Dear colleague,

For your nickel disc, of radius $R=$ 1000 nm and thickness $t=$ 30 nm, the demagnetising factors can be obtained from two wire loops. I take the disc as uniformly magnetised and use SI units, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$ and $z$ along the disc axis. The factors are defined by the volume average $\langle H_i\rangle=-N_iM$ for $\mathbf M$ along axis $i$, without an applied field. The result for $t\ll R$ is
\begin{equation}
N_x=N_y\simeq\frac{t}{2\pi R}\left[\ln\frac{8R}{t}-\frac12\right],\qquad N_z=1-2N_x .
\label{thin}
\end{equation}

\textbf{From the disc to its rim.} Inside a uniformly magnetised body $H_i=-\sum_j N_{ij}M_j$, where
\begin{equation}
N_{ij}(\mathbf r)=-\partial_i\partial_j\int_V\frac{d^3r'}{4\pi|\mathbf r-\mathbf r'|} .
\end{equation}
Its trace is 1 at each interior point, because $\nabla^2(1/|\mathbf r-\mathbf r'|)=-4\pi\delta(\mathbf r-\mathbf r')$. Averaging over the volume and using the rotational symmetry $N_x=N_y$ gives $2N_x+N_z=1$.

Now magnetise the disc along $z$. The average induction is $\langle B_z\rangle=\mu_0M(1-N_z)$, so
\begin{equation}
N_x=\frac{\langle B_z\rangle}{2\mu_0M} .
\label{flux}
\end{equation}
The source of this induction is the bound current on the rim, a ribbon of height $t$ with current $M$ per unit height. The in-plane factor therefore follows from the flux that the ribbon sends through itself.

\textbf{The two-loop model.} Let one circular filament of radius $R$ carry the whole rim current $I=Mt$, and let a second, coaxial filament of the same radius, at distance $d$, collect the flux $\Phi$. Neumann's formula gives $\Phi=\mu_0RI\,g(d/R)$ with
\begin{equation}
g(u)=\int_0^\pi\frac{\cos\varphi\,d\varphi}{\sqrt{u^2+4\sin^2(\varphi/2)}} .
\label{g}
\end{equation}
The substitution $\varphi=\pi-2\theta$ turns this into complete elliptic integrals of modulus $k$:
\begin{equation}
g(u)=\left(\frac2k-k\right)K(k)-\frac2k\,E(k),\qquad k=\frac{2}{\sqrt{4+u^2}} .
\label{ell}
\end{equation}
Setting $\langle B_z\rangle=\Phi/(\pi R^2)$ in (\ref{flux}) yields the model's factor,
\begin{equation}
N_x^{(2)}=\frac{t}{2\pi R}\,g\!\left(\frac dR\right).
\label{two}
\end{equation}

The distance $d$ is fixed by the ribbon. Two heights chosen independently and uniformly on it have a separation $s$ with probability density $2(t-s)/t^2$. I require $\ln d$ to equal the mean of $\ln s$:
\begin{equation}
\ln d=\int_0^t\frac{2(t-s)}{t^2}\ln s\,ds=\ln t-\frac32,\qquad d=t\,e^{-3/2} .
\label{gmd}
\end{equation}
For your disc, $d=$ 6.69 nm.

When $u\to0$, the complementary modulus $k'=u/\sqrt{4+u^2}$ tends to $u/2$, while $K\to\ln(4/k')$ and $E\to1$. Hence
\begin{equation}
g(u)=\ln\frac8u-2+O\!\left(u^2\ln\frac1u\right).
\label{small}
\end{equation}
With $u=d/R$, the bracket becomes $\ln(8R/t)+\frac32-2=\ln(8R/t)-\frac12$. The two loops thus reproduce both the logarithm and the constant in (\ref{thin}).

\textbf{The full disc.} Each strip of the ribbon sends flux through each other strip, so (\ref{two}) is replaced by an average over separations:
\begin{equation}
N_x=\frac{t}{2\pi R}\,\bar g,\qquad
\bar g=\int_0^t\frac{2(t-s)}{t^2}\,g\!\left(\frac sR\right)ds .
\label{full}
\end{equation}
Inserting (\ref{small}) requires just the mean logarithm (\ref{gmd}), which proves (\ref{thin}) for the disc. The remainder in $N_x$ is $O[(t/R)^3\ln(R/t)]$, for the disc and for the model.

For a value without the expansion, insert (\ref{g}) into (\ref{full}) and integrate over $s$ first. With $p=t/R$ and $a=2\sin(\varphi/2)$,
\begin{equation}
\bar g=\int_0^\pi\cos\varphi\left[\frac2p\,\operatorname{arsinh}\frac pa-\frac{2}{p^2}\left(\sqrt{p^2+a^2}-a\right)\right]d\varphi .
\label{num}
\end{equation}

\textbf{Your disc in numbers.} Here $t/R=$ 0.0300, and the three evaluations are:

\begin{center}
\begin{tabular}{lcc}
 & $N_x=N_y$ & $N_z$\\
\hline
Two loops, (\ref{two}) & 0.0242841 & 0.951432\\
Thin-disc formula, (\ref{thin}) & 0.0242839 & 0.951432\\
Full disc, (\ref{full}) and (\ref{num}) & 0.0242846 & 0.951431
\end{tabular}
\end{center}

Relative to the full disc, $N_x$ is low by 32 parts per million in the thin-disc formula and by 21 parts per million in the two-loop model. The model value lies between the other two.

The thickness $t$ is varied in the figure at fixed radius $R=$ 1000 nm, and the curves show $N_x$ from the same three evaluations. They merge for thin discs. As the disc thickens, both approximations fall below the full result, the thin-disc formula further than the two-loop model.

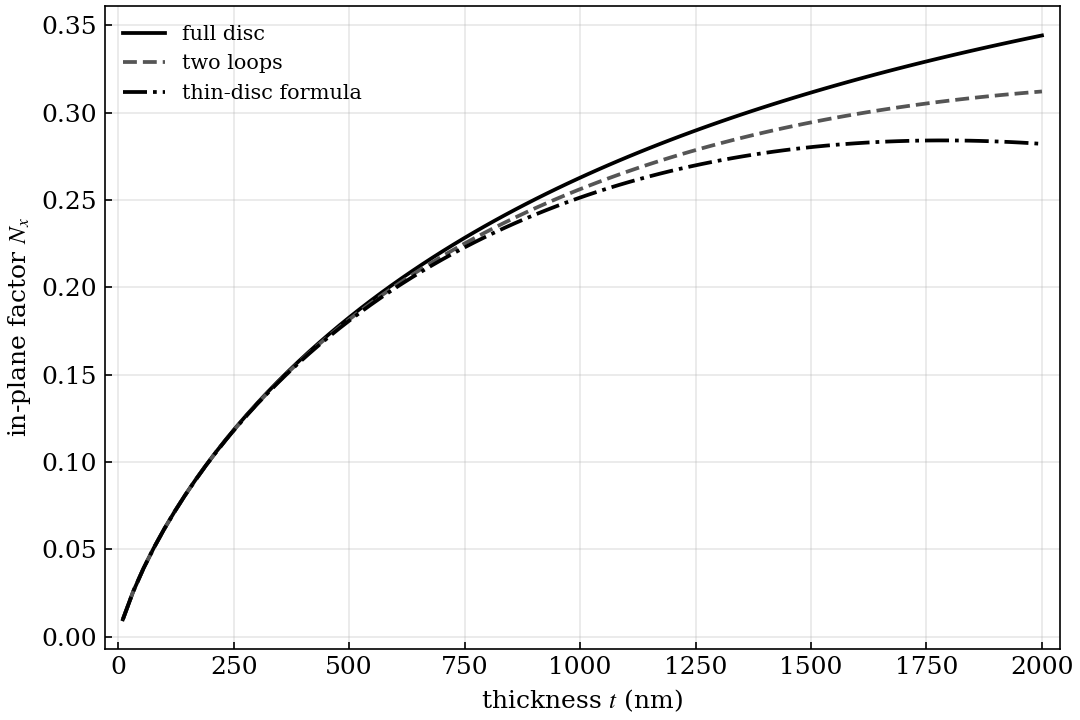

No property of nickel has entered: under uniform magnetisation the factors depend on $t/R$ alone. If you make another disc with the same ratio, you can keep the table as it stands.